# Counting electrons with a Green's function

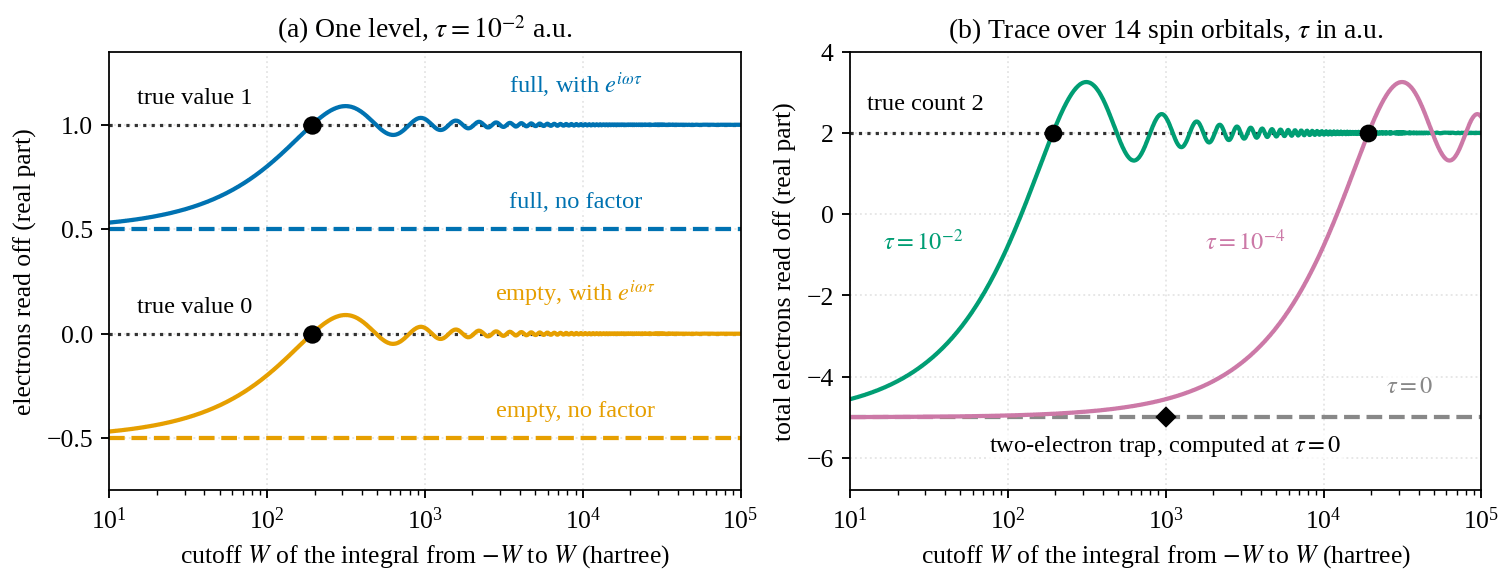

A Green's function $G(\omega)$ has a pole for every energy at which an electron can be removed or added. Integrating $-iG(\omega)/2\pi$ over frequency should therefore tell us how many electrons are present. The recipe carries a factor $e^{i\omega\tau}$, with $\tau$ a small positive time that is finally sent to zero. The figure shows what this factor does.

**One level, no factor.** Start with the dashed lines in panel (a). A full and an empty level differ by exactly one electron, as they should, but both lines lie half an electron too low. Widening the integration range from $-W$ to $W$ doesn't help. Far from its pole, $G$ falls off as $1/\omega$, and the tails at $+\omega$ and $-\omega$ cancel however far out we go.

**One level, with the factor.** The solid curves start near the dashed ones and climb to the correct values. Compare their shapes: blue and orange rise by the same amount at every $W$. The factor contains $i\sin\omega\tau$, which is odd in $\omega$, so its product with the $1/\omega$ tail is even and no longer cancels. Since full and empty levels have the same tail, each gains the same half electron.

**Many levels.** Panel (b) adds up 14 spin orbitals holding two electrons. Every orbital, occupied or not, now lacks its half, so the grey line lies $14\times\tfrac12=7$ below the true count. The diamond confirms this with a full calculation for a model of two repelling electrons in a one-dimensional harmonic trap. (The curves neglect the level energies, which are small beside most of the cutoffs shown.) The error measures the basis, not the electrons: with 28 spin orbitals the same integral would give $2-14=-12$.

**Two values of $\tau$.** Read $W$ at each black dot in panel (b) and multiply by that curve's $\tau$. Both products come out at about 1.9, because the rise depends only on $W\tau$. Making $\tau$ a hundred times smaller moves the whole curve two decades to the right, with its overshoot undiminished.

This settles the order of the limits. Follow the vertical line through the diamond. The green curve there is already oscillating about the true count, while the pink one, with the smaller $\tau$, has barely left the grey line. Shrinking $\tau$ at fixed $W$ leads back to the wrong answer; $W$ must go to infinity first, and only then may $\tau$ go to zero.

The dots mark only the first crossing, not convergence. At large $W\tau$ the ripples in panel (b) have height $14/(\pi W\tau)$, so holding them below 0.1 electron takes $W\tau\approx45$. For the pink curve that means a cutoff near $4.5\times10^5$ hartree, beyond the right edge of the plot, to count two electrons.